Hi Nomvula,

You need the depth of the surface level below the conduction band edge for your input file, and the plot doesn't list it. It can still be recovered from the shape of the solid curve. Go to the place where that curve crosses the dotted one, near $N_s = 2.6\times10^{12}\ \mathrm{cm^{-2}}$, and read the height there. That height is your number.

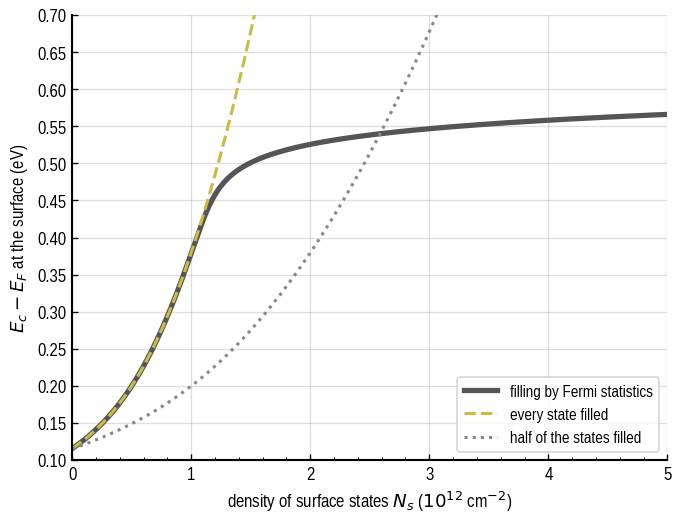

Here is why it works. The plot comes from a model of an n-type, silicon-like semiconductor at 300 K. Its surface carries $N_s$ states per area, all at one energy, and each is negative when it holds an electron. The vertical axis shows how far the Fermi level $E_F$ lies below the conduction band edge $E_c$ at the surface.

Every trapped electron must be balanced by positive charge in the layer beneath, mostly donors that have lost their electrons. More trapped charge means more band bending, so each height on the plot belongs to one definite number of trapped electrons per area. The dashed curve shows that number directly, because there every state holds an electron. The solid curve needs more states to trap the same charge once some of them are empty. So, along any horizontal line,

$$f=\frac{N_s\ \text{on the dashed curve}}{N_s\ \text{on the solid curve}}$$

is the filled fraction of the real level.

The dotted curve marks $f = 1/2$. In Fermi statistics a level is half filled exactly when $E_F$ coincides with it, so at the crossing the distance from $E_c$ to $E_F$ is also the distance from $E_c$ to the level.

The reading is forgiving, too. Between 2 and 3 on the horizontal axis the solid curve climbs by only about 0.02 eV, so placing the crossing 0.2 units too far left or right shifts the answer by about 0.004 eV. That is less than you can read from the axis anyway.

You can check the result at a second point, well away from the crossing:

1. Read the height of the solid curve at the right edge, where $N_s = 5$ in the axis units.
2. Follow that height left to the dashed curve. You should meet it at about 1.3, so $f \approx 1.3/5 = 0.26$.
3. Correct for the partial filling. With $E_s$ for the level's depth and $kT = 0.0259$ eV,

$$E_s=(E_c-E_F)-kT\ln\frac{1-f}{f}$$

The correction is $0.0259 \times \ln(0.74/0.26) \approx 0.027$ eV. Subtract it from the height at the right edge, and you should land on your crossing value to within about 0.01 eV.

This check also tells you not to use the flat part of the curve as the level's depth. "Pinned" doesn't mean that $E_F$ stops at the level. Here it moves past it, slowly, because the trapped charge hardly changes while the number of states keeps growing, so the filled fraction has to fall. The bend near $N_s = 1.2$ isn't the level either: it shows where the states begin to empty, while $E_F$ is still about three $kT$ above them.

So please enter the crossing height, to two decimals, as the depth of a single level. If you later model a real surface whose states are spread over a range of energies, one depth won't describe it, and the two readings above need not agree.

Could you send me the value you read? I'd like to compare it with mine before we start the run.

Best,
Mateo

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
